When an oxide film is grown on graphene from a vapour, each precursor molecule has only as long as its visit lasts to find something to react with. If it reacts at a fixed rate $r$ anywhere near the surface, and visits are short, the chance of reaction per visit is about $r\tau$, where $\tau$ is the mean residence time. A growth model that takes $r$ from one source and $\tau$ from another passes any error in $\tau$ straight into that chance.

The time often rests on an adsorption energy from density-functional theory. Semilocal functionals, which build the energy from the electron density and its gradient at each point, miss the long-range attraction between fluctuating charges, called dispersion. On graphene, a molecule that forms no bond is held largely by that attraction.

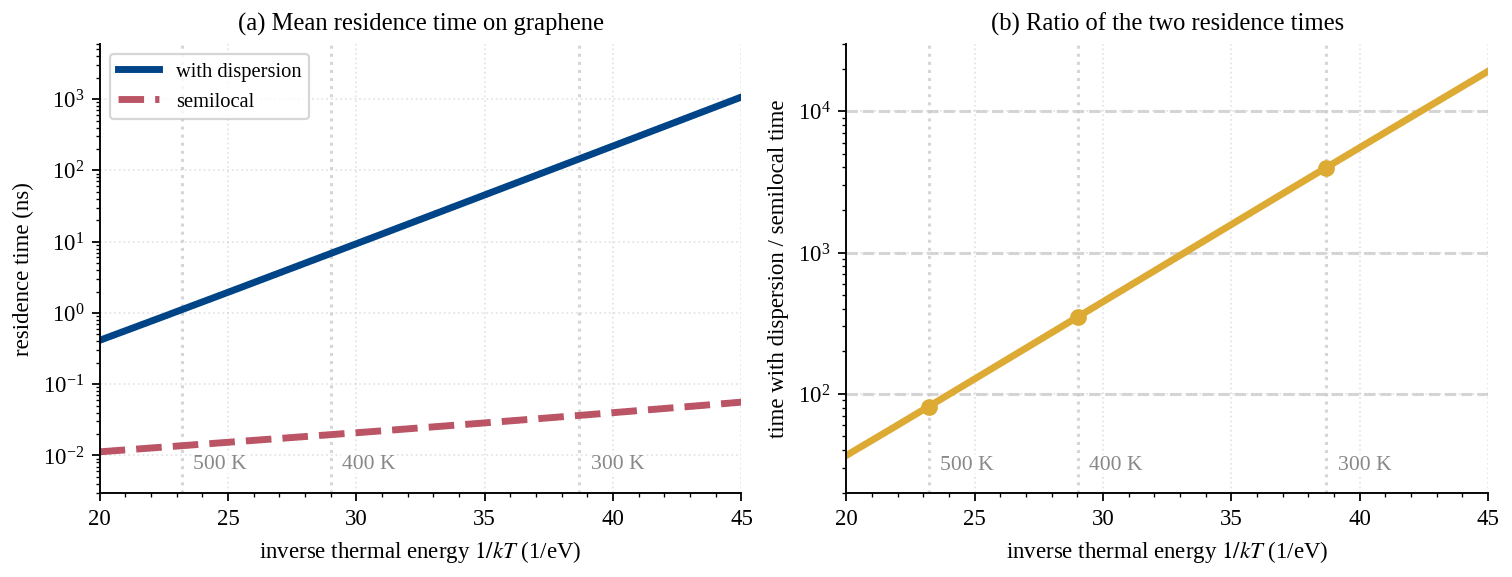

The curves come from a classical model of a molecule moving above a flat, perfect sheet, with a visit counted as time spent below 1 nm. Mass and well depths are round values in the rough regime of trimethylaluminium, not computed properties of that molecule. The same two potentials are used at all temperatures. The horizontal axes show the inverse of the thermal energy $kT$, where $k$ is Boltzmann's constant and $T$ the temperature.

**How much energy is missing?** No axis shows it, but panel (b) contains it. With $1/kT$ along the bottom and a logarithmic scale up the side, a slope is an energy. Find where the yellow line crosses the dashed levels $10^2$ and $10^4$. The crossings lie about 18.4 eV⁻¹ apart, and between them the ratio grows a hundredfold, so

$$\Delta E \approx \frac{\ln 100}{18.4\ \text{eV}^{-1}} \approx 0.25\ \text{eV}.$$

The two wells behind the curves differ in depth by 0.245 eV, so the slope recovers the omission well.

Now treat the blue line in panel (a) the same way, using its crossings of $10^0$ and $10^3$ ns and $\ln 1000 \approx 6.9$. The result is the energy that governs escape when dispersion is included. Set beside 0.25 eV, it shows that the semilocal description has lost most of the binding, which is why the dashed line is so nearly flat.

**Is the energy enough to predict the ratio?** At 400 K, $1/kT$ is 29 eV⁻¹, and the exponential alone would give $e^{0.25\times 29}\approx 1400$. The marker on the 400 K line sits at only about a quarter of that. Two effects account for most of the shortfall. Dispersion pulls the molecule against a steeper part of the repulsive wall, where it vibrates faster (1.59 instead of 0.88 THz) and so tries to escape more often. And the semilocal well is so shallow that a visit includes much time spent drifting outside its bottom, which keeps the short time from becoming shorter still. A missing energy thus fixes how fast the error grows on cooling, while its absolute size also depends on the shapes of the wells.

The model leaves out molecular orientation. If dispersion makes the molecule lie flat, the lost freedom to tilt shortens the longer stay; plausible tilting costs reduce the 400 K ratio several-fold or more, though it remains above ten in the cases tested.

**What accuracy does your own process need?** For a well much deeper than $kT$, an energy error $\delta E$ multiplies the residence time by about $e^{\delta E/kT}$. To know the time within a factor $f$, the energy must therefore be known within

$$\delta E \approx \frac{\ln f}{1/kT}.$$

For a factor of two at 400 K, this is $0.69/29 \approx 0.024$ eV. Repeat the division at the 300 K line and the tolerance tightens to about 0.018 eV. For any other temperature, the position on the horizontal axis is about $11\,600/T$, with $T$ in kelvin.

The total binding energy does not appear in this tolerance. An error of 0.02 eV may be a tiny percentage of a strong chemical bond and a noticeable one of a weak physical attraction, yet in both cases it changes the escape time by nearly the same factor. When an adsorption energy is handed over from a calculation to a growth model, its uncertainty is best quoted in units of $kT$ at the growth temperature.